Dear colleague,

While your argon beam strips adsorbed molecules from the InP wafer, the residual gas of the chamber puts new ones on. The coverage left at the end of cleaning follows from the balance of these two processes. Below I derive its stationary value, the time needed to approach it, and the regrowth between beam shut-off and wafer contact.

PREMISES AND CONVENTIONS

(a) The surface offers N_s equivalent adsorption sites per unit area. A site is empty or holds one molecule. The coverage θ is the mean fraction of occupied sites, so the number of adsorbed molecules per unit area is N_s θ.

(b) Gas molecules strike the surface with flux F, counted per unit wafer area and time, and are spread evenly over the sites. A molecule that meets an empty site sticks with probability s. A molecule that meets an occupied site returns to the gas. There is no second layer, no dissociation and no thermal desorption.

(c) Argon ions strike with flux J, also counted per unit wafer area and time, with landing points spread evenly. An ion that lands at displacement r from an occupied site removes the molecule there with probability w(r). This function is the same for every site and does not depend on whether neighbouring sites are occupied. A removed molecule does not come back, and argon blocks no sites.

(d) N_s, s, F, J and w stay constant while the beam is on. If the beam also erodes the crystal, the new surface has the same N_s, and adsorbates carried away with crystal atoms are counted in w.

THE TWO FLUXES

Take the gas to be ideal, at temperature T, with partial pressure p and molecular mass m. Its number density is n = p/(k_B T). The velocity component v towards the wafer has the Maxwell distribution

f(v) = √(m/(2π k_B T)) exp(−m v²/(2 k_B T)).

Molecules with component v > 0 that reach the surface within a short time dt come from a layer of thickness v dt. Summing over v gives

F = n ∫₀^∞ v f(v) dv.

The integral of v exp(−m v²/(2 k_B T)) from 0 to ∞ is k_B T/m. Hence F = n √(k_B T/(2π m)), and with n = p/(k_B T)

F = p/√(2π m k_B T).   (1)

For the ions, let j be the current density of singly charged argon ions, measured on a plane perpendicular to the beam, and let φ be the angle between the beam and the surface normal. A wafer area A intercepts a beam cross-section A cos φ. With e the elementary charge,

J = j cos φ/e.   (2)

The removal probability w belongs to the chosen ion energy and angle.

THE RATE EQUATION

First count the gain. During dt, F dt molecules arrive per unit area. Because arrivals are spread evenly and do not depend on the present occupation, a fraction 1 − θ of them meets empty sites. Of these a fraction s sticks. The gain is therefore s F (1 − θ) dt.

Now count the loss. Consider one occupied site. The ions that land in an area element d²r at displacement r from it number J d²r dt, and each removes the molecule with probability w(r). The probability of removal during dt is therefore J σ dt, where

σ = ∫ w(r) d²r

is a removal cross-section. There are N_s θ occupied sites per unit area, so the loss is N_s θ J σ dt. Define

Y = N_s σ.

The loss becomes Y J θ dt. Setting θ = 1 shows what Y means: it is the mean number of adsorbed molecules removed per ion from a fully covered surface. At coverage θ the mean number removed per ion is Y θ. A yield quoted for a partly covered surface must therefore be divided by that coverage before it is used as Y.

The change of N_s θ is gain minus loss:

N_s dθ/dt = s F (1 − θ) − Y J θ.   (3)

Both terms are linear in θ, so the equation for the mean coverage closes without any assumption about how occupied sites are arranged.

THE STATIONARY COVERAGE

Collect the terms of (3) that contain θ:

N_s dθ/dt = s F − (s F + Y J) θ.

The right-hand side vanishes at one value of θ,

θ∞ = s F/(s F + Y J).   (4)

This is the residual coverage under simultaneous cleaning and re-adsorption. With the ratio r = s F/(Y J) it reads θ∞ = r/(1 + r). The two fluxes enter through their quotient, so doubling both pressure and beam current leaves θ∞ unchanged. For a given Y, the site density does not enter.

The form with r also tells you what the shortcut θ∞ ≈ r costs. Since r/θ∞ = 1 + r, the shortcut overestimates the coverage by the relative amount r.

The stationary surface is not at rest. Molecules leave it at the rate Y J θ∞ = s F Y J/(s F + Y J) per unit area, and equally many are newly adsorbed. By the count made above, each adsorbed molecule has a removal probability per unit time of J σ = Y J/N_s, so it stays for a mean time N_s/(Y J).

THE APPROACH TO IT

Let u = θ − θ∞ be the distance from the stationary value. Because s F = (s F + Y J) θ∞, equation (3) becomes

N_s du/dt = −(s F + Y J) u.

Define the relaxation time

τ = N_s/(s F + Y J).   (5)

Then du/dt = −u/τ. The product u exp(t/τ) has the time derivative (du/dt + u/τ) exp(t/τ) = 0, so it keeps its initial value. If the coverage is θ₀ when the beam is switched on at t = 0,

θ(t) = θ∞ + (θ₀ − θ∞) exp(−t/τ).   (6)

Every initial coverage therefore leads to the same θ∞.

Gas and beam act differently on the two quantities. A larger J lowers both θ∞ and τ. A larger F raises θ∞ but lowers τ, because the rates of gain and loss add in (5). A signal that levels off sooner is thus no proof of a cleaner surface.

The initial slope separates the two effects. From a fully covered surface, θ₀ = 1, equation (3) gives dθ/dt = −Y J/N_s at t = 0, since no empty site is available to the gas. This slope measures the removal rate without any contribution from re-adsorption.

THE CLEANING TIME

Suppose you want to reach a target coverage θ_t, with θ∞ < θ_t < θ₀. Setting θ(t) = θ_t in (6) and solving for the time gives

t_t = τ ln[(θ₀ − θ∞)/(θ_t − θ∞)].   (7)

The same time follows from (3) by separation of variables:

t_t = ∫ N_s dθ/[Y J θ − s F (1 − θ)], taken from θ_t to θ₀.

The denominator equals (s F + Y J)(θ − θ∞), which is positive over the whole range. It is also smaller than Y J θ when θ < 1 and s F > 0. The cleaning time is therefore longer than the gas-free value (N_s/(Y J)) ln(θ₀/θ_t), even though τ is shorter than N_s/(Y J).

As θ_t approaches θ∞ from above, the logarithm in (7) grows without bound. A target at or below θ∞ is not reached from above in any finite time. More beam time cannot help then; the ratio r has to change. The condition that the stationary coverage does not exceed θ_t is r ≤ θ_t/(1 − θ_t). With (1) this becomes a limit on the partial pressure:

p ≤ (Y J/s) √(2π m k_B T) θ_t/(1 − θ_t).   (8)

SEVERAL GASES

Let several species i compete for the same sites, each with its own s_i, F_i and Y_i, and let θ_tot be the sum of their coverages θ_i. The counting that led to (3) now gives

N_s dθ_i/dt = s_i F_i (1 − θ_tot) − Y_i J θ_i.

In the stationary state θ_i = r_i (1 − θ_tot), with r_i = s_i F_i/(Y_i J). Let R be the sum of all r_i. Summing over the species gives θ_tot = R (1 − θ_tot), hence

θ_tot = R/(1 + R) and θ_i = r_i/(1 + R).   (9)

The ratios add, while the coverages that the gases would produce separately do not. If all Y_i are equal, summing the rate equations returns (3) for θ_tot, with s F replaced by the sum of the s_i F_i. The single relaxation time (5) then holds for the total coverage as well.

AFTER THE BEAM IS SWITCHED OFF

Return to one gas, and keep F and s unchanged when the beam stops. With J = 0, equation (3) becomes N_s dθ/dt = s F (1 − θ). The empty fraction 1 − θ then decays exponentially with the time constant

τ₀ = N_s/(s F).   (10)

If the coverage is θ_c at shut-off, then after a delay t_d it is

θ(t_d) = 1 − (1 − θ_c) exp(−t_d/τ₀).   (11)

Solving for the delay at which a limit θ_t > θ_c is reached gives

t_max = τ₀ ln[(1 − θ_c)/(1 − θ_t)].   (12)

Dividing (5) by (10) yields a relation that you can use directly:

τ/τ₀ = s F/(s F + Y J) = θ∞.   (13)

The stationary coverage is the ratio of two time constants, one with the beam on and one with it off. Any signal of the form a + b θ, with constant a and constant b ≠ 0, relaxes with these same time constants. Under the premises above you can therefore obtain θ∞ from two exponential fits, without calibrating the signal and without knowing s, Y, N_s or either flux. Each fit needs a starting coverage that differs from the final value of that stage.

NUMERICAL ILLUSTRATION

I take a model compound-semiconductor wafer in the place of your InP wafer. Three parameters are assumed: a site density N_s = 10¹⁵ cm⁻², a sticking probability s = 0.5 on empty sites, and a removal yield Y = 0.5 at full coverage. The coverages and times below are thus results of the model and not properties of InP.

The conditions are as follows. The reactive residual gas has molecular mass 18 amu, partial pressure 10⁻⁵ Pa and temperature 300 K. The argon current density is 1 A/m² across the beam, and the beam arrives at 45° from the surface normal. The wafer starts fully covered, θ₀ = 1. It is cleaned for 20 s, and contact follows 10 s after shut-off. The target coverage is θ_t = 0.1.

Equation (1) gives the gas flux F = 3.59 × 10¹³ cm⁻² s⁻¹, and equation (2) gives the ion flux J = 4.41 × 10¹⁴ cm⁻² s⁻¹. The two rates that compete are

s F = 1.79 × 10¹³ cm⁻² s⁻¹,
Y J = 2.21 × 10¹⁴ cm⁻² s⁻¹.

Their ratio is r = 0.0812. From (4) and (5),

θ∞ = 0.0751,
τ = 4.19 s.

The target lies above θ∞, so it can be reached. Equation (7) gives t_t = 15.2 s, which corresponds to an ion dose J t_t = 6.69 × 10¹⁵ cm⁻². Without re-adsorption the same target would take 10.4 s.

At the end of the planned cleaning, equation (6) gives θ_c = 0.0830, which meets the target. With the beam off, the time constant (10) is τ₀ = 55.8 s, and the coverage at contact is, by (11),

θ(t_d) = 0.233.

The planned delay has carried the surface back above the target. Equation (12) allows t_max = 1.05 s between shut-off and contact if θ_t is to be kept.

The coverage at shut-off is compared with the coverage at contact 10 s later and with the coverage at shut-off without re-adsorption, each plotted against the cleaning time for j = 1 A/m² and, where gas is present, p = 10⁻⁵ Pa, with the other parameters as above. Without re-adsorption the coverage keeps falling, whereas with it the shut-off value levels off at θ∞, just below the target. The coverage at contact stays above θ_t throughout, so longer cleaning does not make up for the delay.

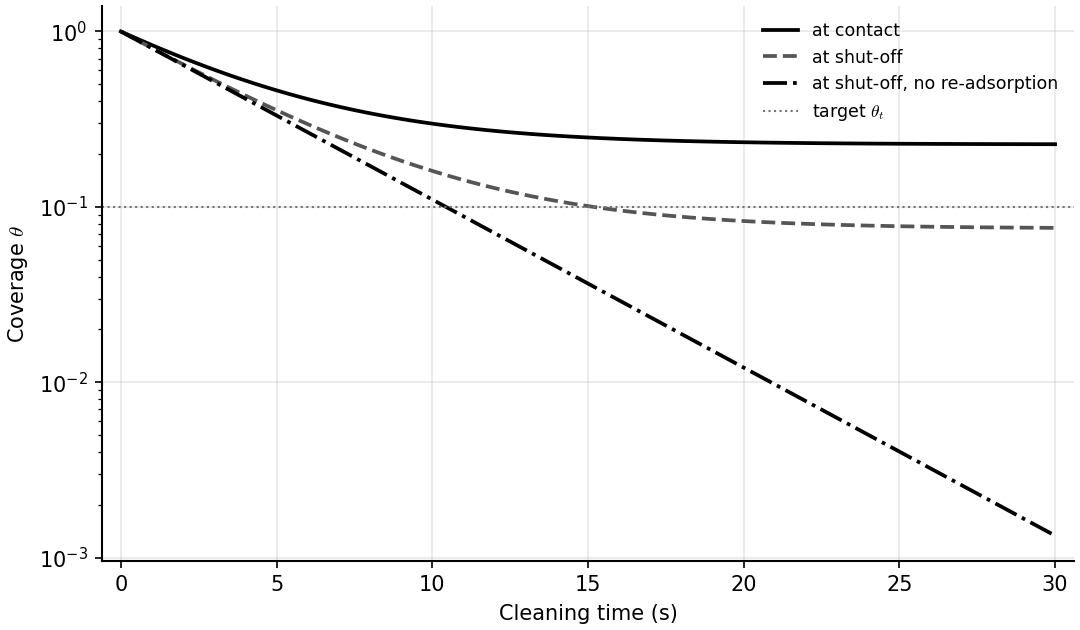

If you need a stationary coverage of 0.01 at the same beam current, equation (8) requires a partial pressure of at most 1.24 × 10⁻⁶ Pa. This is below the present pressure, and by (4) longer cleaning cannot replace the reduction.